\section{Small-signal intensity response of a single-mode semiconductor laser}

\subsection{Premises and conventions}

A distributed-feedback (DFB) laser with a multi-quantum-well active region is described by two spatially uniform densities. The carrier density $N$ is the number of electron--hole pairs per unit volume of the wells, whose total volume is $V$. The photon density $S$ is the number of photons in the lasing mode divided by the mode volume $V/\Gamma$, where $\Gamma$ is the confinement factor of all wells together. The derivation rests on the following premises.

\begin{enumerate}
\item One longitudinal and transverse mode carries all the photons. Its group velocity $v_g$, confinement factor $\Gamma$ and photon lifetime $\tau_p$ are constants; $\tau_p$ includes internal loss and outcoupling.
\item The material gain $g(N)$ per unit length is a smooth, strictly increasing function of $N$ and does not depend on $S$.
\item Recombination other than stimulated emission into the mode proceeds at the rate $R(N)$ per unit volume, with $dR/dN>0$. Spontaneous emission into the lasing mode is omitted from the photon equation.
\item A constant fraction $\eta_i$ of the current $I$ supplies carriers to the wells without delay. Here $I$ is the current entering the active region, so electrical parasitics are excluded.
\item The temperature is constant during the modulation.
\end{enumerate}

The elementary charge is $q>0$. Harmonic quantities vary as $e^{i\omega t}$, with $\omega=2\pi f$, and real signals are the real parts of the complex ones.

\subsection{Rate equations}

The current adds $\eta_i I/q$ carriers per unit time to the volume $V$. Net stimulated emission removes $v_g g(N)S$ carriers per unit volume and time. Hence
\begin{equation}
\frac{dN}{dt}=\frac{\eta_i I}{qV}-R(N)-v_g\,g(N)\,S .
\label{eq:N}
\end{equation}
Each net stimulated event adds one photon to the mode. The total rate $V v_g g S$, divided by the mode volume $V/\Gamma$, gives the growth rate of $S$, and the cavity removes photons at the rate $S/\tau_p$:
\begin{equation}
\frac{dS}{dt}=\Gamma v_g\,g(N)\,S-\frac{S}{\tau_p}.
\label{eq:S}
\end{equation}

\subsection{Steady state above threshold}

Let the current have the constant value $I_0$. With $dS/dt=0$ and $S=S_0>0$, division of Eq.~\eqref{eq:S} by $S_0$ gives
\begin{equation}
\Gamma v_g\,g(N_{\mathrm{th}})=\frac{1}{\tau_p}.
\label{eq:clamp}
\end{equation}
Because $g$ is strictly increasing, this condition fixes a single density $N_{\mathrm{th}}$. It does not contain $I_0$, so the steady carrier density is clamped above threshold.

Setting $dN/dt=0$ in Eq.~\eqref{eq:N} and inserting $v_g g(N_{\mathrm{th}})=1/(\Gamma\tau_p)$ gives
\begin{equation}
\frac{\eta_i I_0}{qV}=R(N_{\mathrm{th}})+\frac{S_0}{\Gamma\tau_p}.
\end{equation}
The threshold current is the current at which $S_0$ reaches zero on this branch, $I_{\mathrm{th}}=qV R(N_{\mathrm{th}})/\eta_i$. Therefore
\begin{equation}
S_0=\frac{\Gamma\tau_p\eta_i}{qV}\,(I_0-I_{\mathrm{th}}),\qquad I_0>I_{\mathrm{th}} .
\label{eq:S0}
\end{equation}

\subsection{Linearisation}

Write $I=I_0+\delta I$, $N=N_{\mathrm{th}}+\delta N$ and $S=S_0+\delta S$, and define the differential gain and the differential carrier lifetime at the operating point,
\begin{equation}
a=\left.\frac{dg}{dN}\right|_{N_{\mathrm{th}}},\qquad
\frac{1}{\tau_N}=\left.\frac{dR}{dN}\right|_{N_{\mathrm{th}}},
\end{equation}
with $a>0$. To first order in the deviations, the stimulated rate is
\begin{equation}
v_g g(N)S= v_g g(N_{\mathrm{th}})S_0+v_g a S_0\,\delta N+v_g g(N_{\mathrm{th}})\,\delta S .
\end{equation}
Terms containing $\delta N\,\delta S$, $\delta N^2$ or higher products have been dropped; this is the small-signal premise. Subtracting the steady state from Eq.~\eqref{eq:N} and using Eq.~\eqref{eq:clamp} yields
\begin{equation}
\frac{d\,\delta N}{dt}=\frac{\eta_i}{qV}\,\delta I-\gamma\,\delta N-\frac{1}{\Gamma\tau_p}\,\delta S,
\qquad
\gamma=\frac{1}{\tau_N}+v_g a S_0 .
\label{eq:dN}
\end{equation}
In the photon equation the coefficient of $\delta S$ is $\Gamma v_g g(N_{\mathrm{th}})-1/\tau_p$, which vanishes by Eq.~\eqref{eq:clamp}. What remains is
\begin{equation}
\frac{d\,\delta S}{dt}=\Gamma v_g a S_0\,\delta N .
\label{eq:dS}
\end{equation}

For $\delta I=0$, a solution proportional to $e^{\lambda t}$ requires
\begin{equation}
\lambda^2+\gamma\lambda+\omega_R^2=0,\qquad
\omega_R^2=\frac{v_g a S_0}{\tau_p}.
\label{eq:char}
\end{equation}
Since $\gamma$ and $\omega_R^2$ are positive, both roots have negative real parts. Free transients decay, and a harmonic drive leaves a harmonic response. For $\gamma<2\omega_R$ the transient oscillates at the angular frequency $\sqrt{\omega_R^2-\gamma^2/4}$, which tends to $\omega_R$ as $\gamma/\omega_R\to0$. The quantity $f_R=\omega_R/2\pi$ is called the relaxation frequency.

\subsection{Modulation response}

Let $\delta I=i_1e^{i\omega t}$, $\delta N=n_1e^{i\omega t}$ and $\delta S=s_1e^{i\omega t}$. Equation~\eqref{eq:dS} gives
\begin{equation}
n_1=\frac{i\omega}{\Gamma v_g a S_0}\,s_1 ,
\end{equation}
and Eq.~\eqref{eq:dN} becomes
\begin{equation}
(i\omega+\gamma)\,n_1+\frac{s_1}{\Gamma\tau_p}=\frac{\eta_i}{qV}\,i_1 .
\end{equation}
Inserting $n_1$ and multiplying by $\Gamma v_g a S_0$ leads to
\begin{equation}
\left(-\omega^2+i\omega\gamma+\omega_R^2\right)s_1
=\frac{\Gamma\eta_i}{qV}\,v_g a S_0\,i_1
=\frac{\Gamma\eta_i\tau_p}{qV}\,\omega_R^2\,i_1 .
\end{equation}
The response is thus
\begin{equation}
\frac{s_1}{i_1}=\frac{\Gamma\tau_p\eta_i}{qV}\,H(\omega),\qquad
H(\omega)=\frac{\omega_R^2}{\omega_R^2-\omega^2+i\omega\gamma}.
\label{eq:H}
\end{equation}
The prefactor equals the static slope $dS_0/dI_0$ from Eq.~\eqref{eq:S0}, in agreement with $H(0)=1$. With constant outcoupling the emitted power is proportional to $S$, so $H$ is also the normalised response of the output intensity.

\subsection{Relaxation frequency and D factor}

Substituting Eq.~\eqref{eq:S0} into $\omega_R^2=v_g a S_0/\tau_p$ cancels the photon lifetime:
\begin{equation}
\omega_R^2=\frac{\eta_i\Gamma v_g a}{qV}\,(I_0-I_{\mathrm{th}}).
\end{equation}
Division by $4\pi^2$ and a square root give
\begin{equation}
f_R=D\sqrt{I_0-I_{\mathrm{th}}},\qquad
D=\frac{1}{2\pi}\sqrt{\frac{\eta_i\Gamma v_g a}{qV}} .
\label{eq:D}
\end{equation}
Because $a$ is evaluated at the clamped density $N_{\mathrm{th}}$, $D$ is independent of bias under the stated premises. Doubling $f_R$ therefore requires four times the current above threshold.

The damping rate follows from the same quantities. Since $v_g a S_0=\omega_R^2\tau_p$,
\begin{equation}
\gamma=\frac{1}{\tau_N}+\omega_R^2\tau_p=\frac{1}{\tau_N}+4\pi^2\tau_p f_R^2 .
\label{eq:gamma}
\end{equation}

\subsection{Resonance and 3 dB bandwidth}

A photocurrent proportional to the received optical power delivers an electrical signal power proportional to $|H|^2$. The bandwidth $f_{3\mathrm{dB}}$ is defined here by $|H|^2=1/2$. With $y=\omega^2/\omega_R^2$ and $\delta=\gamma^2/(2\omega_R^2)$, Eq.~\eqref{eq:H} gives
\begin{equation}
\frac{1}{|H|^2}=(1-y)^2+2\delta y .
\label{eq:mod}
\end{equation}
For $\delta<1$ the right-hand side has its minimum at $y=1-\delta$, where it equals $\delta(2-\delta)$. The response then peaks at
\begin{equation}
f_{\mathrm{peak}}=f_R\sqrt{1-\delta},\qquad
|H|^2_{\max}=\frac{1}{\delta(2-\delta)} .
\label{eq:peak}
\end{equation}

Setting Eq.~\eqref{eq:mod} equal to 2 gives $y^2-2(1-\delta)y-1=0$. The product of its roots is $-1$, so one root is positive, and
\begin{equation}
f_{3\mathrm{dB}}=f_R\left[\,1-\delta+\sqrt{(1-\delta)^2+1}\,\right]^{1/2}.
\label{eq:f3}
\end{equation}
The function $u+\sqrt{u^2+1}$ increases with $u$, because its derivative $1+u/\sqrt{u^2+1}$ is positive. At fixed $f_R$, stronger damping therefore lowers the bandwidth. Expansion of Eq.~\eqref{eq:f3} to first order in $\delta$ gives
\begin{equation}
f_{3\mathrm{dB}}\simeq\sqrt{1+\sqrt2}\;f_R\left(1-\frac{\delta}{2\sqrt2}\right).
\end{equation}
In the limit of weak damping, $\delta\to0$,
\begin{equation}
f_{3\mathrm{dB}}\to\sqrt{1+\sqrt2}\;f_R\approx 1.55\,f_R .
\label{eq:weak}
\end{equation}

Equation~\eqref{eq:gamma} shows when this limit is accessible. Dividing it by $\omega_R$ and squaring gives
\begin{equation}
2\delta=\left(\frac{1}{\omega_R\tau_N}+\omega_R\tau_p\right)^2
=\frac{4\tau_p}{\tau_N}+\left(\frac{1}{\omega_R\tau_N}-\omega_R\tau_p\right)^2 .
\end{equation}
Hence $\delta\ge2\tau_p/\tau_N$, with equality at $\omega_R=1/\sqrt{\tau_p\tau_N}$. Weak damping requires $\tau_p\ll\tau_N$ together with $1/\tau_N\ll\omega_R\ll1/\tau_p$.

\subsection{Numerical illustration}

Consider a model AlGaInAs multi-quantum-well DFB laser emitting at 1.3 $\mu$m and operated at 85 $^\circ$C. All device parameters in the following table are assumed values for this model at that temperature. The bias current is set to $I_0=60$ mA.

\begin{center}
\begin{tabular}{ll}
\hline
Assumed parameter & Value\\
\hline
Number of wells & 8\\
Well thickness & 5 nm\\
Active width & 1.5 $\mu$m\\
Cavity length & 200 $\mu$m\\
Confinement factor $\Gamma$ & 0.08\\
Group index $c/v_g$ & 3.7\\
Differential gain $a$ & 0.08 nm$^2$\\
Injection efficiency $\eta_i$ & 0.75\\
Photon lifetime $\tau_p$ & 2.5 ps\\
Differential carrier lifetime $\tau_N$ & 200 ps\\
Threshold current $I_{\mathrm{th}}$ & 15 mA\\
\hline
\end{tabular}
\end{center}

The product of well number, thickness, width and length is $V=12.0$ $\mu$m$^3$, and the group velocity is $v_g=81.0$ $\mu$m/ps. Equation~\eqref{eq:D} then gives
\begin{equation}
D=2.26\ \mathrm{GHz\,mA^{-1/2}},\qquad
f_R=D\sqrt{I_0-I_{\mathrm{th}}}=15.2\ \mathrm{GHz}.
\end{equation}
The weak-damping formula, Eq.~\eqref{eq:weak}, yields a bandwidth of 23.6 GHz.

The damping correction follows from Eq.~\eqref{eq:gamma}. With $\omega_R=95.4$ ns$^{-1}$, the damping rate is $\gamma=27.8$ ns$^{-1}$, and $\delta=0.0423$. Equation~\eqref{eq:peak} places the resonance at 14.9 GHz, with a height of 10.8 dB above the zero-frequency value of $|H|^2$. Equation~\eqref{eq:f3} gives
\begin{equation}
f_{3\mathrm{dB}}=23.2\ \mathrm{GHz},
\end{equation}
which is 1.5\% below the weak-damping value for this model laser.

The relaxation frequency $f_R$ is varied in the plot of the ratio $f_{3\mathrm{dB}}/f_R$ from Eqs.~\eqref{eq:gamma} and \eqref{eq:f3}, with $\tau_p=2.5$ ps and $\tau_N=200$ ps held fixed. The ratio comes closest to the weak-damping limit at $f_R=7.12$ GHz, where $\omega_R=1/\sqrt{\tau_p\tau_N}$. It falls away on both sides, through the term $1/\tau_N$ in the damping rate at low $f_R$ and through the term $\omega_R^2\tau_p$ at high $f_R$.

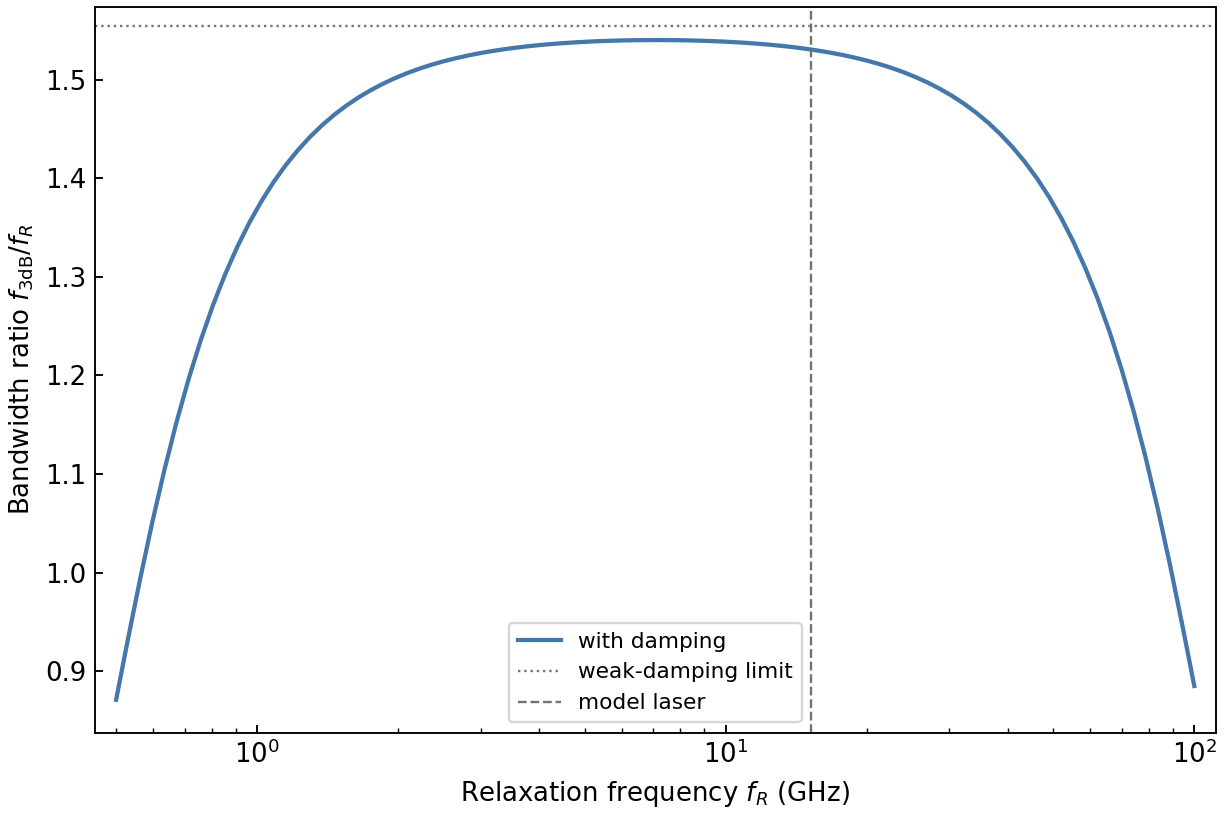

